Deposition-etch cycles for SiGe with HCl: inferring the cycle parameters and the best cycle length

PROBLEM

SiGe is deposited at 600 °C on a wafer with crystalline windows in a dielectric mask. Each cycle has a deposition step of duration t_d, an HCl etch step of duration t_e at the same temperature, and a fixed overhead t_p for purging, during which nothing grows or etches.

The model has these premises.
• In the windows, the crystal grows at the constant rate G_c during deposition and is etched at the constant rate E_c during the whole etch step.
• On the mask, nothing grows until an incubation time t_0 has passed. After that, a deposit grows at the constant rate G_a. The etch removes it at the constant rate E_a.
• The etch is stopped when the mask has just become clear, and the incubation then starts afresh in the next cycle.
• All rates and times are positive, and t_d > t_0.

The following data were made for this exercise and rounded as readings are.

Series 1. Etch time y needed to clear the mask after one deposition step:

  t_d = 60 s:  y = 15.0 s
  t_d = 90 s:  y = 30.5 s
  t_d = 120 s:  y = 45.0 s

Each y has a standard deviation σ = 0.5 s.

Series 2. Total thickness after N = 20 cycles on a crystalline wafer without a mask, where the rates G_c and E_c apply as in the windows. Each cycle has a deposition time t_a = 90 s:

  without etching:  H_0 = 362 nm
  with an etch of t_b = 60 s in each cycle:  H_1 = 301 nm

Each thickness has a standard deviation σ_H = 2 nm.

All reading errors are independent with zero mean. Set durations are free of error. Errors are to be carried through to first order.

(a) Infer g = G_a/E_a and t_0 with their standard deviations, and test the straight-line law behind them. (5 points)
(b) Infer G_c and E_c with their standard deviations. (3 points)
(c) Show how the mean growth rate depends on t_d, and find the overhead at which this dependence changes sign. (6 points)
(d) Find the standard deviation of that overhead. Choose t_d between 60 s and 120 s for t_p = 40 s and for t_p = 12 s. (6 points)
(e) Suppose every clearing time was read too late by the same b = 1 s. How do the results change? (2 points)

SOLUTION

(a) Mask parameters

The deposit on the mask has thickness G_a (t_d − t_0) when the etch begins. It is gone after the time

  t_e = G_a (t_d − t_0)/E_a = g (t_d − t_0).

The clearing time is therefore a straight line in t_d with slope g, and it reaches zero at t_d = t_0. Series 1 fixes the ratio g but not G_a and E_a separately, since multiplying both by one factor leaves every clearing time unchanged.

Write the deposition times as t̄ − Δ, t̄ and t̄ + Δ, with t̄ = 90 s and Δ = 30 s. Call the readings y_1, y_2 and y_3 in this order. Least squares with equal weights gives the slope and the height of the line at t̄:

  g = (y_3 − y_1)/(2Δ) = 0.500
  ȳ = (y_1 + y_2 + y_3)/3 = 30.2 s

Setting ȳ = g (t̄ − t_0) gives

  t_0 = t̄ − ȳ/g = 29.7 s.

The errors of the two fitted quantities follow from the independent readings:

  σ_g² = σ²/(2Δ²), so σ_g = 0.0118
  σ_ȳ² = σ²/3, so σ_ȳ = 0.289 s

Their covariance is proportional to that of y_3 − y_1 with y_1 + y_2 + y_3. This is σ² − σ² = 0, so g and ȳ are uncorrelated. With ∂t_0/∂ȳ = −1/g and ∂t_0/∂g = ȳ/g²,

  σ_t0² = σ_ȳ²/g² + ȳ² σ_g²/g⁴, so σ_t0 = 1.53 s.

Result: g = 0.500 ± 0.012 and t_0 = 29.7 ± 1.5 s. An incubation time of 30 s lies within one standard deviation of the inferred value.

Test of the straight line: the combination y_1 − 2y_2 + y_3 vanishes for error-free data on a line. Its variance is (1 + 4 + 1)σ² = 6σ². The data give −1 s against a standard deviation of 1.22 s, so they are compatible with the line.

Marks: clearing law 1, slope and mean 1, t_0 1, errors 1, test 1.

(b) Crystal rates

Without etching, H_0 = N G_c t_a. With etching, H_1 = N (G_c t_a − E_c t_b). Hence

  G_c = H_0/(N t_a) = 0.201 nm/s
  E_c = (H_0 − H_1)/(N t_b) = 0.0508 nm/s

The first rate contains one thickness reading and the second contains the difference of two:

  σ_Gc = σ_H/(N t_a) = 0.0011 nm/s
  σ_Ec = √2 σ_H/(N t_b) = 0.0024 nm/s

Both rates contain H_0, so their errors are correlated, with covariance σ_H²/(N² t_a t_b). Part (d) therefore returns to the readings themselves.

Marks: rates 2, errors 1.

(c) Mean growth rate

With t_e = g (t_d − t_0), the thickness gained per cycle and the duration of a cycle are

  h = G_c t_d − E_c t_e = (G_c − gE_c) t_d + gE_c t_0
  T = t_d + t_e + t_p = (1 + g) t_d + t_p − g t_0

The mean rate is R = h/T. A quotient (At + B)/(Ct + D) has the derivative (AD − BC)/(Ct + D)². Here

  AD − BC = (G_c − gE_c)(t_p − g t_0) − (1 + g) gE_c t_0
      = t_p (G_c − gE_c) − g t_0 [G_c − gE_c + (1 + g)E_c]
      = t_p (G_c − gE_c) − g t_0 (G_c + E_c).

Therefore

  dR/dt_d = [t_p (G_c − gE_c) − g t_0 (G_c + E_c)]/T².

The numerator does not contain t_d, and T > 0 for t_d > t_0. The mean rate thus rises throughout, falls throughout or is constant. On a closed allowed range above t_0, a maximum lies at an end. If the numerator is zero, every t_d in the range is equally good.

The inferred values give G_c − gE_c = 0.176 nm/s, which is positive. Division by it is then allowed without reversing the inequality, and R rises if and only if t_p exceeds

  t_p* = g t_0 (G_c + E_c)/(G_c − gE_c) = 21.3 s.

At t_p = t_p* the mean rate is (G_c − gE_c)/(1 + g) = 0.117 nm/s for every t_d > t_0.

The mean rate falls with t_d for an overhead of 12 s, stays constant at t_p = t_p* and rises for 40 s. The plot shows R for these three overheads between t_d = 60 s and t_d = 120 s, with g, t_0, G_c and E_c held at their inferred values.

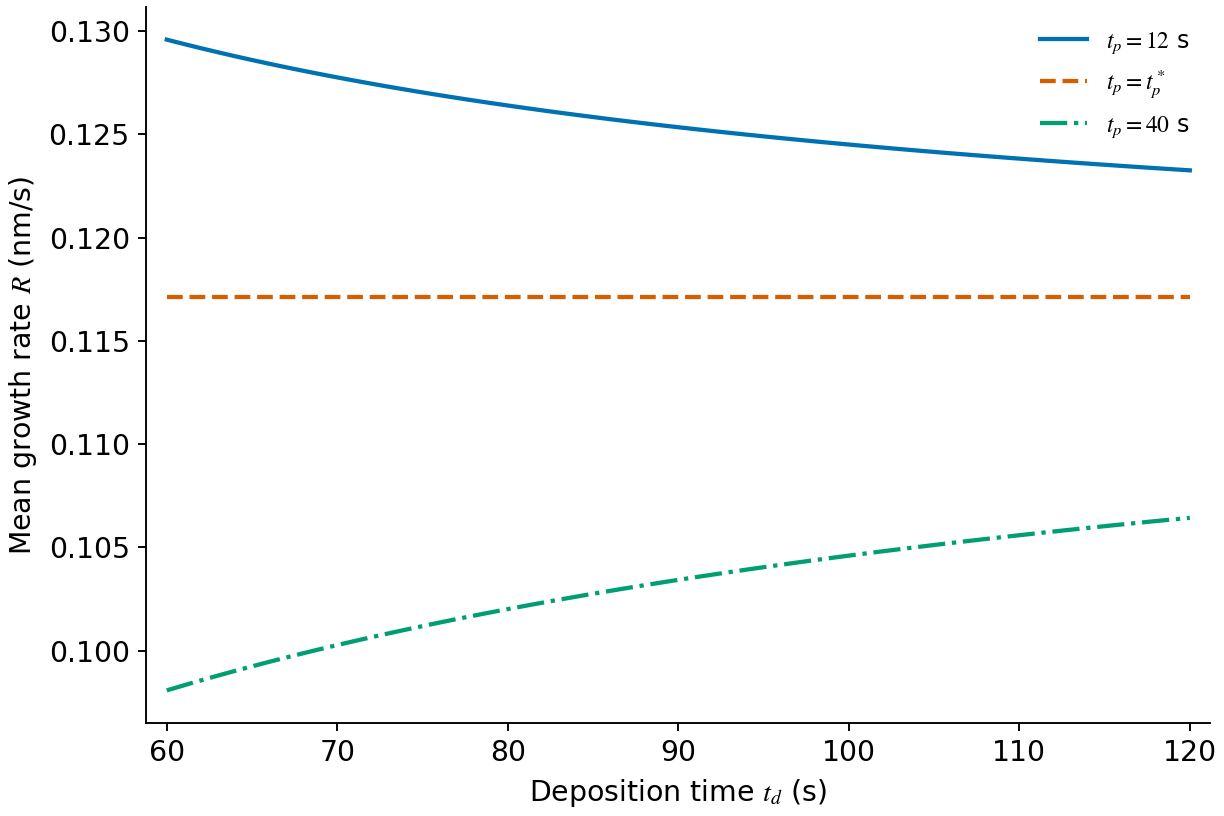

Marks: h and T 2, derivative 2, conclusion on the ends 1, critical overhead 1.

(d) Error of the critical overhead, and the choice of t_d

Let r = E_c/G_c. From part (b),

  r = (t_a/t_b)(1 − H_1/H_0) = 0.253.

From part (a), g t_0 = g t̄ − ȳ. The critical overhead becomes

  t_p* = (g t̄ − ȳ)(1 + r)/(1 − g r).

The three quantities g, ȳ and r have mutually uncorrelated errors: g and ȳ by part (a), and r because it comes from the other series. The derivatives are

  ∂t_p*/∂ȳ = −(1 + r)/(1 − g r)
  ∂t_p*/∂g = (1 + r)(t̄ − r ȳ)/(1 − g r)²
  ∂t_p*/∂r = (g t̄ − ȳ)(1 + g)/(1 − g r)²

The error of r follows from ∂r/∂H_0 = (t_a/t_b) H_1/H_0² and ∂r/∂H_1 = −(t_a/t_b)/H_0:

  σ_r = (t_a/t_b)(σ_H/H_0) √(1 + H_1²/H_0²) = 0.0108.

Each derivative times its standard deviation gives, in magnitude:

  from ȳ: 0.414 s
  from g: 1.59 s
  from r: 0.314 s

The squares add, and the root of their sum is 1.68 s.

Result: t_p* = 21.3 ± 1.7 s.

The slope g contributes most. Since σ_g = σ/(√2 Δ), a wider spread of deposition times about the same t̄ reduces this part, as long as t̄ − Δ stays above t_0.

A common mistake to mark down is to treat g and t_0 as independent. Their covariance is ȳσ_g²/g², which is positive. The product g t_0 has the standard deviation √(t̄²σ_g² + σ_ȳ²) = 1.10 s, whereas the independent treatment gives the smaller value 0.843 s.

The mean rates at the ends of the allowed range are:

  t_p = 40 s: R(60 s) = 0.0981 nm/s, R(120 s) = 0.106 nm/s
  t_p = 12 s: R(60 s) = 0.130 nm/s, R(120 s) = 0.123 nm/s

For t_p = 40 s, the overhead lies above t_p* by 11 standard deviations. The mean rate rises with t_d, so the choice is t_d = 120 s, with an etch of 45.2 s.

For t_p = 12 s, the overhead lies below t_p* by 5.5 standard deviations. The mean rate falls with t_d, so the choice is t_d = 60 s, with an etch of 15.2 s.

Marks: t_p* in uncorrelated quantities 1, derivatives 2, combined error 1, two choices 2.

(e) A common delay in the clearing times

Subtracting b from every reading leaves g unchanged and lowers ȳ by b. The corrected incubation time is larger by

  b/g = 2 s,

and the corrected critical overhead is larger by

  b (1 + r)/(1 − g r) = 1.43 s.

It becomes 22.7 s, which still lies between the two overheads of part (d). Both choices of t_d stand.

Marks: shifts 1, conclusion 1.